# Telling one reversed sign from two in a strained valence-band calculation

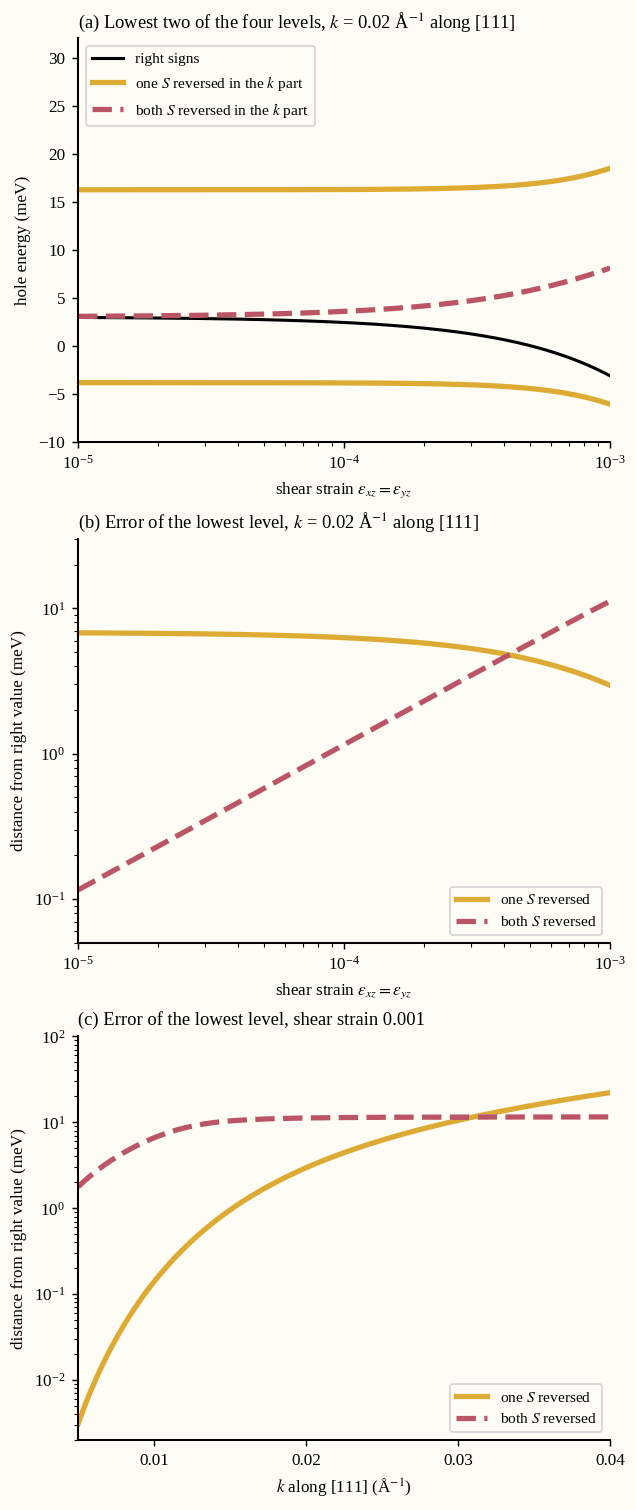

A four-band code for germanium-like holes disagrees with a trusted code, and the log gives only the absolute deviation of the lowest level. Was one of the two matrix entries called $S$ reversed in the $k$ part, or both? The strain part is correct in either case.

**Derivation.** Let $S$ and $R$ be the magnitudes of the $k$-dependent couplings between states whose angular-momentum projections differ by one and two, and $s$ the strain contribution to the first. Along [111] all diagonal elements equal the same $P$, and $S=\sqrt2R$.

With right signs, the matrix minus $P$ squares to a number, so the lowest level is $P-\sqrt{(S+s)^2+R^2}$. Reversing both $k$ entries replaces $S+s$ by $S-s$. For $s\ll S$ the deviation is

$$\Delta_{\text{both}}\approx\frac{2Ss}{\sqrt{S^2+R^2}}=2\sqrt{\tfrac23}\,s .$$

It is proportional to strain and independent of $k$.

Reversing one entry leaves cross terms $\pm2RS$ in the square. Without strain, the lowest level becomes $P-(R+S)$, so

$$\Delta_{\text{one}}=R+S-\sqrt{R^2+S^2}=(1+\sqrt2-\sqrt3)R .$$

This survives at zero strain and grows as $k^2$.

**Test.** At strain 0.001, $s=7.07$ meV, so $\Delta_{\text{both}}\approx11.5$ meV. Compare the flat part of the dashed curve in (c); it bends down at small $k$, where $s\ll S$ fails. At $k=0.02$ Å$^{-1}$, $R=10.0$ meV, so $\Delta_{\text{one}}\approx6.8$ meV. Compare the left end of the solid curve in (b).

**Deciding calculation.** Find the strain at which the curves in (b) cross. There the logged deviation cannot separate the two faults. Keep $k$ fixed and rerun both codes at one tenth of that strain. If the deviation drops tenfold, both entries are reversed; if it rises, only one is.

For an independent check, log the sign too: panel (a) shows which fault puts the lowest level above the black curve.